\section*{Acoustic phonons and the resistivity of graphene}

\paragraph{Conventions.} The carriers are electrons of charge $-e$, with $e>0$, in the Dirac band $E=\hbar v k$. Spin and valley make each state fourfold degenerate, so that $n=k_F^2/\pi$ and the total density of states per area is $g(E)=2E/(\pi\hbar^2v^2)$. The sheet has area $A$ and mass density $\rho_m$. The resistivity $\rho$ is that of a two-dimensional sheet and has the unit ohm. Strain shifts the energy of a carrier by $D$ times the trace of the strain tensor. This coupling is taken as unscreened, it is the one coupling retained, and it keeps valley and spin. Scattering is treated to lowest order (golden rule), and $k_BT\ll E_F$ throughout. Longitudinal acoustic phonons have $\omega_q=v_sq$ with $v_s\ll v$, and the Bloch--Gr\"uneisen temperature is
\begin{equation}
T_{BG}=\frac{2\hbar v_sk_F}{k_B}.
\label{tbg}
\end{equation}

\subsection*{Problem 1. Resistivity from a smooth random potential}

A static random potential $V(\mathbf r)$ has zero mean and the spectrum $C(Q)=\int d^2r\,e^{-i\mathbf Q\cdot\mathbf r}\langle V(\mathbf r)V(0)\rangle$. Find the transport rate, and find the resistivity when $C$ does not depend on $Q$.

\paragraph{Solution.} The band spinors are $(1,e^{i\varphi})^T/\sqrt2$, where $\varphi$ is the direction of $\mathbf k$. For scattering by an angle $\theta$ the squared overlap is
\begin{equation}
\left|\frac{1+e^{i\theta}}{2}\right|^2=\frac{1+\cos\theta}{2}.
\label{overlap}
\end{equation}
The golden rule therefore gives
\begin{equation}
W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{C(Q)}{A}\,\frac{1+\cos\theta}{2}\,\delta(E_{k'}-E_k),\qquad Q=2k\sin\frac{\theta}{2}.
\end{equation}
Each final state is weighted by $1-\cos\theta$, the fraction of forward momentum lost. The final states belong to one spin and one valley, with density $E/(2\pi\hbar^2v^2)$ per area. Hence
\begin{equation}
\frac1\tau=\frac{E}{\hbar^3v^2}\int_0^{2\pi}\frac{d\theta}{2\pi}\,C(Q)\,\frac{1-\cos^2\theta}{2}.
\label{rate}
\end{equation}
For constant $C$ the angular average of $(1-\cos^2\theta)/2$ is $1/4$, so that $1/\tau=CE/(4\hbar^3v^2)$. The conductivity of the degenerate carriers is
\begin{equation}
\sigma=\frac{e^2v^2\tau}{2}\,g(E_F)=\frac{e^2E_F\tau}{\pi\hbar^2}.
\end{equation}
The Fermi energy cancels between $\tau$ and the density of states:
\begin{equation}
\rho=\frac{\pi C}{4e^2\hbar v^2}.
\label{rhoC}
\end{equation}
A random potential with a flat spectrum thus gives a resistivity independent of density.

\subsection*{Problem 2. The linear law}

Find the resistivity due to longitudinal acoustic phonons for $T\gg T_{BG}$.

\paragraph{Solution.} The quantised displacement enters through its divergence, and the squared matrix element per mode, before the spinor overlap and the occupation factor, is
\begin{equation}
|M_q|^2=\frac{\hbar D^2q^2}{2\rho_mA\omega_q}.
\label{matrix}
\end{equation}
Absorption carries the factor $N_q$ and emission the factor $N_q+1$, where $N_q=1/(e^{\hbar\omega_q/k_BT}-1)$. On the Fermi circle the momentum transfer is at most $2k_F$, so the largest phonon energy is $k_BT_{BG}$. For $T\gg T_{BG}$ every participating phonon has $\hbar\omega_q\ll k_BT$. The scattering is then quasi-elastic, and
\begin{equation}
2N_q+1\simeq\frac{2k_BT}{\hbar\omega_q}.
\end{equation}
The two processes together act like a static potential with the spectrum
\begin{equation}
C_{LA}=A|M_q|^2(2N_q+1)=\frac{D^2k_BT}{\rho_mv_s^2}.
\label{CLA}
\end{equation}
The factor $q^2$ from the strain cancels the $\omega_q^2$ in the denominator, which leaves a flat spectrum. Equation \eqref{rhoC} applies and yields
\begin{equation}
\rho_{LA}=\frac{\pi D^2k_BT}{4e^2\hbar\rho_mv_s^2v^2},\qquad T\gg T_{BG}.
\label{linear}
\end{equation}

\subsection*{Problem 3. Momentum balance at any ratio $T/T_{BG}$}

Take the phonons in equilibrium at temperature $T$ and the carriers in a Fermi distribution displaced by a small drift velocity $\mathbf u$, namely $f_{\mathbf k}=f^0(E_k-\hbar\mathbf k\cdot\mathbf u)$. Find the resistivity from the balance of momentum.

\paragraph{Solution.} To first order in $u$ the displaced distribution carries a particle current
\begin{equation}
\frac12\,g(E_F)\,v\,\hbar k_Fu=\frac{k_F^2}{\pi}u=nu .
\end{equation}
The electric current density is $neu$ in magnitude. In the steady state the electric force $ne\mathcal E$ per area balances the friction $f$ per area, so that
\begin{equation}
\rho=\frac{\mathcal E}{neu}=\frac{f}{n^2e^2u}.
\label{balance}
\end{equation}

A phonon $\mathbf q$ is emitted when a carrier goes from $\mathbf k+\mathbf q$ to $\mathbf k$, and absorbed in the reverse step. Energy conservation sets $E_{\mathbf k+\mathbf q}-E_{\mathbf k}=\hbar\omega_q$. With $N'_q$ denoting the Bose function at the frequency $\omega_q-\mathbf q\cdot\mathbf u$, the Fermi functions obey
\begin{equation}
f_{\mathbf k+\mathbf q}(1-f_{\mathbf k})(N_q+1)-f_{\mathbf k}(1-f_{\mathbf k+\mathbf q})N_q
=(f_{\mathbf k}-f_{\mathbf k+\mathbf q})(N'_q-N_q).
\label{detailed}
\end{equation}
The last bracket is already of first order:
\begin{equation}
N'_q-N_q\simeq\frac{\hbar\,\mathbf q\cdot\mathbf u}{k_BT}\,N_q(N_q+1).
\end{equation}
The rest can therefore be evaluated at $u=0$. There the energy integral of $f^0(E)-f^0(E+\hbar\omega_q)$ equals $\hbar\omega_q$, and because $k_BT$ and $\hbar\omega_q$ are small against $E_F$, the other factors are taken on the Fermi circle.

Let $\phi$ be the angle between $\mathbf k$ and $\mathbf q$. The condition $|\mathbf k+\mathbf q|=k_F$ has two solutions, both with $\cos\phi=-q/2k_F$. At each of them
\begin{equation}
\left|\frac{\partial E_{\mathbf k+\mathbf q}}{\partial\phi}\right|=\hbar vq\,s,\qquad s=\sqrt{1-\left(\frac{q}{2k_F}\right)^2}.
\label{jacobian}
\end{equation}
Since $q=2k_F\sin(\theta/2)$, the overlap \eqref{overlap} equals $s^2$. The sum over carrier states, with its overlap and energy delta function, becomes
\begin{equation}
A\,\hbar\omega_q\,\frac{k_F}{\pi^2\hbar v}\,\frac{2s^2}{\hbar vqs}
=\frac{2\omega_qAk_Fs}{\pi^2\hbar v^2q}.
\label{phase}
\end{equation}
Multiplying by $2\pi|M_q|^2/\hbar$ and by $N'_q-N_q$ gives the net emission rate of the mode. Each emitted phonon removes the momentum $\hbar\mathbf q$. The angular average of $(\mathbf q\cdot\mathbf u)^2$ is $q^2u^2/2$, and the sum over modes gives
\begin{equation}
\frac fu=\frac{\hbar D^2k_F}{2\pi^2\rho_mv^2k_BT}\int_0^{2k_F}dq\,q^4s\,N_q(N_q+1).
\end{equation}
With \eqref{balance} and $n=k_F^2/\pi$ this becomes
\begin{equation}
\rho_{LA}=\frac{\hbar D^2}{2e^2\rho_mv^2k_F^3k_BT}\int_0^{2k_F}dq\,q^4s\,N_q(N_q+1).
\label{general}
\end{equation}

\subsection*{Problem 4. The crossover function and its limits}

Write \eqref{general} as the linear law times a function of $T_{BG}/T$. Find its expansion at high temperature and its limit at low temperature.

\paragraph{Solution.} Set $q=2k_Fy$ and $t=T_{BG}/T$, so that $\hbar\omega_q/k_BT=ty$. With $N(N+1)=1/[4\sinh^2(ty/2)]$ one finds
\begin{equation}
\rho_{LA}=\frac{\pi D^2k_BT}{4e^2\hbar\rho_mv_s^2v^2}\,G(t),\qquad
G(t)=\frac{16t^2}{\pi}\int_0^1dy\,\frac{y^4\sqrt{1-y^2}}{4\sinh^2(ty/2)}.
\label{G}
\end{equation}

For small $t$ the expansion $1/[4\sinh^2(x/2)]=1/x^2-1/12+\dots$ is inserted. The two integrals needed are
\begin{equation}
\int_0^1y^2\sqrt{1-y^2}\,dy=\frac{\pi}{16},\qquad
\int_0^1y^4\sqrt{1-y^2}\,dy=\frac{\pi}{32},
\end{equation}
and they give
\begin{equation}
G=1-\frac1{24}\left(\frac{T_{BG}}{T}\right)^2+\dots
\label{high}
\end{equation}
The leading term reproduces \eqref{linear}, so the momentum balance and the relaxation rate agree in this limit.

For large $t$ the thermal factor confines the integral to $y$ of order $1/t$, where the square root tends to 1. With $x=ty$,
\begin{equation}
\int_0^\infty\frac{x^4\,dx}{4\sinh^2(x/2)}=4\int_0^\infty\frac{x^3\,dx}{e^x-1}=\frac{4\pi^4}{15},
\label{bose}
\end{equation}
and therefore
\begin{equation}
G\to\frac{64\pi^3}{15}\left(\frac{T}{T_{BG}}\right)^3.
\label{lowG}
\end{equation}
Inserting \eqref{tbg} and $k_F=\sqrt{\pi n}$ gives
\begin{equation}
\rho_{LA}\to\frac{2\pi^4D^2(k_BT)^4}{15\,e^2\hbar^4\rho_mv^2v_s^5(\pi n)^{3/2}},\qquad T\ll T_{BG}.
\label{low}
\end{equation}
The resistivity scales as $T^4/n^{3/2}$. The powers can be traced in \eqref{general}: the integral supplies $T^5$, the prefactor supplies $1/T$ and $k_F^{-3}$, and the upper limit $2k_F$ no longer matters.

\subsection*{Problem 5. Where the crossover lies}

Find the temperature at which the two limiting laws intersect, and tabulate $G$. Then evaluate $T_{BG}$ and the resistivity at 4 K for a model graphene sheet of density 10¹² cm$^{-2}$. Its assumed parameters are $D=$ 20 eV, $v=$ 10⁶ m/s, $v_s=$ 2 × 10⁴ m/s and $\rho_m=$ 7.5 × 10⁻⁷ kg/m$^2$.

\paragraph{Solution.} The limiting laws are equal when the right side of \eqref{lowG} is 1, that is, at
\begin{equation}
T_\times=\left(\frac{15}{64\pi^3}\right)^{1/3}T_{BG}.
\label{cross}
\end{equation}
The coefficient is 0.196. Numerical integration of \eqref{G} gives the second column below. The third column lists \eqref{lowG} in the first three rows and the two terms of \eqref{high} in the last three.

\begin{center}
\begin{tabular}{ccc}
$T/T_{BG}$ & $G$ & limiting form\\ \hline
$1/20$ & 0.0159 & 0.0165\\
$1/10$ & 0.110 & 0.132\\
$1/5$ & 0.433 & 1.06\\
$1/2$ & 0.852 & 0.833\\
$1$ & 0.960 & 0.958\\
$2$ & 0.990 & 0.990
\end{tabular}
\end{center}

At $T=T_{BG}$ the function $G$ lies within a tenth of 1, while the intersection lies well below $T_{BG}$. The linear law is thus already close at $T_{BG}$, whereas the fourth-power law requires $T\ll T_{BG}$.

For the model sheet $k_F=$ 0.177 nm$^{-1}$ and $T_{BG}=$ 54.2 K. At 4 K equation \eqref{G} gives 0.0267 $\Omega$, and the limiting law \eqref{low} gives 0.0292 $\Omega$. In the range of \eqref{low}, doubling the density divides the resistivity by $2^{3/2}$; in the range of \eqref{linear} it leaves the resistivity unchanged.

The full resistivity stays below both limiting laws and bends from the fourth-power law towards the linear one around their intersection at $T_\times=$ 10.6 K. The curves show \eqref{G}, \eqref{linear} and \eqref{low} against temperature for the model sheet, with the density fixed at 10¹² cm$^{-2}$ and $D$, $v$, $v_s$ and $\rho_m$ at the values assumed above.

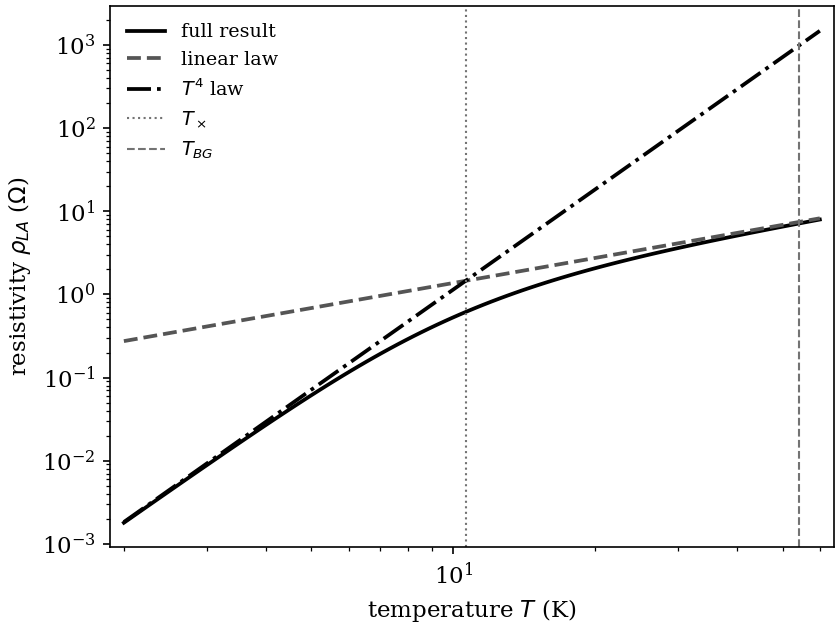

\subsection*{Problem 6. Two flexural phonons in a sheet under tension}

A suspended sheet has bending rigidity $\kappa$ and is held at the isotropic strain $\varepsilon>0$. Its two-dimensional bulk modulus is $B$. The height $h(\mathbf r)$ adds $\frac12|\nabla h|^2$ to the trace of the strain. Treat $h$ as a harmonic classical field, independent of the in-plane modes and slow enough to scatter carriers quasi-elastically. Find its contribution to the resistivity when the tension dominates at wavevectors up to $2k_F$.

\paragraph{Solution.} The trace of the imposed strain is $2\varepsilon$. The cross term in the elastic energy density $\frac12B(2\varepsilon+\frac12|\nabla h|^2)^2$ is $B\varepsilon|\nabla h|^2$. It has the form $\frac12\gamma|\nabla h|^2$ with the tension
\begin{equation}
\gamma=2B\varepsilon.
\label{tension}
\end{equation}
The isotropic strain has no shear part, so the shear energy adds no further quadratic term. With the bending energy $\frac12\kappa(\nabla^2h)^2$, equipartition gives the height spectrum
\begin{equation}
S(p)=\frac{k_BT}{\kappa p^4+\gamma p^2}.
\label{height}
\end{equation}

The carriers feel $V=\frac D2|\nabla h|^2$. Its mean is a uniform energy shift and does not scatter. For Gaussian variables $X$ and $Y$ of zero mean, the covariance of $X^2$ and $Y^2$ is $2\langle XY\rangle^2$. Applied to the components of $\nabla h$ at two points, this gives
\begin{equation}
C_F(Q)=\frac{D^2}{2}\int\frac{d^2p}{(2\pi)^2}\,(\mathbf p\cdot\mathbf p')^2S(p)S(p'),\qquad \mathbf p'=\mathbf Q-\mathbf p.
\label{CF}
\end{equation}
The factor $S(p)S(p')$ shows that two flexural modes take part, and each contributes one power of $T$.

Tension and bending contribute equally to \eqref{height} at $p_\gamma=\sqrt{\gamma/\kappa}$. When $2k_F\ll p_\gamma$, the integral is dominated by $p$ of order $p_\gamma$, where $\mathbf p'\simeq-\mathbf p$. The spectrum then tends to its value at $Q=0$:
\begin{equation}
C_F(0)=\frac{D^2(k_BT)^2}{2}\int_0^\infty\frac{p\,dp}{2\pi}\,\frac1{(\kappa p^2+\gamma)^2}
=\frac{D^2(k_BT)^2}{8\pi\kappa\gamma}.
\label{CF0}
\end{equation}
This is again a flat spectrum, and \eqref{rhoC} gives
\begin{equation}
\rho_F=\frac{D^2(k_BT)^2}{32\,e^2\hbar v^2\kappa\gamma}
=\frac{D^2(k_BT)^2}{64\,e^2\hbar v^2\kappa B\varepsilon}.
\label{rhoF}
\end{equation}
The term grows as $T^2$, falls as $1/\varepsilon$, and does not depend on density.

The same expression is an upper bound within this model. Since $(\mathbf p\cdot\mathbf p')^2\le p^2p'^2$, the integrand of \eqref{CF} is at most $a(p)a(p')$ with $a(p)=p^2S(p)$. The Cauchy--Schwarz inequality bounds the integral of $a(p)a(p')$ by that of $a(p)^2$, hence $C_F(Q)\le C_F(0)$. The weight in \eqref{rate} is nonnegative, so the resistivity cannot exceed \eqref{rhoF}.

\subsection*{Problem 7. Suspended graphene under strain}

The sheet of Problem 5 is suspended at $T=$ 200 K and at an isotropic strain of 0.25\,\%. Its further assumed parameters are $\kappa=$ 1 eV and $B=$ 200 N/m. Compare the one-phonon and two-phonon terms, and find the strain above which the two-phonon term stays below the linear term at this temperature.

\paragraph{Solution.} Dividing \eqref{rhoF} by \eqref{linear} removes $D$, $v$ and $n$:
\begin{equation}
\frac{\rho_F}{\rho_{LA}}=\frac{T}{T_*},\qquad
T_*=\frac{8\pi\kappa\gamma}{k_B\rho_mv_s^2}=\frac{16\pi\kappa B\varepsilon}{k_B\rho_mv_s^2}.
\label{ratio}
\end{equation}
The comparison temperature $T_*$ is proportional to the strain.

The premises are checked first. The tension is $\gamma=$ 1.00 N/m and $p_\gamma=$ 2.50 nm$^{-1}$. A flexural mode has $\omega=\sqrt{(\kappa p^4+\gamma p^2)/\rho_m}$, so its energy at $p_\gamma$ is $\hbar\gamma\sqrt{2/(\kappa\rho_m)}$. The small ratios are
\begin{center}
\begin{tabular}{ll}
$T_{BG}/T$ & 0.271\\
$k_BT/E_F$ & 0.148\\
$2k_F/p_\gamma$ & 0.142\\
$\hbar\omega(p_\gamma)/k_BT$ & 0.156
\end{tabular}
\end{center}
All four are below $1/3$. The angular weight in \eqref{rate} peaks at $\theta=\pi/2$, where $Q=\sqrt2\,k_F$. There, numerical integration of \eqref{CF} gives $C_F(Q)/C_F(0)=$ 0.975.

The two random potentials are independent and of zero mean, so their spectra add, and with flat spectra \eqref{rhoC} makes the resistivities add:
\begin{equation}
\rho=\rho_{LA}+\rho_F=\rho_{LA}\left(1+\frac{T}{T_*}\right).
\label{sum}
\end{equation}
For the model sheet \eqref{linear} gives $\rho_{LA}=$ 27.4 $\Omega$ and \eqref{rhoF} gives $\rho_F=$ 5.64 $\Omega$, a total of 33.1 $\Omega$. The comparison temperature is $T_*=$ 972 K, so the linear term is the larger one at 200 K. The local exponent of the sum follows from \eqref{sum}:
\begin{equation}
\frac{d\ln\rho}{d\ln T}=1+\frac{T}{T+T_*}.
\label{exponent}
\end{equation}
Its value here is 1.17, between the 1 of the acoustic term and the 2 of the flexural term.

Setting $T_*=T$ in \eqref{ratio} gives the strain at which \eqref{linear} and \eqref{rhoF} are equal:
\begin{equation}
\varepsilon_*=\frac{k_BT\rho_mv_s^2}{16\pi\kappa B}.
\label{strain}
\end{equation}
At 200 K it is 0.0514\,\%. Because \eqref{rhoF} is an upper bound that falls with strain, the two-phonon term of the classical harmonic model stays below the linear term for every $\varepsilon>\varepsilon_*$. Above this strain the acoustic law \eqref{linear} supplies the larger part of the phonon resistivity of the model sheet, and the remaining $T^2$ part decreases as $1/\varepsilon$ once $2k_F\ll p_\gamma$.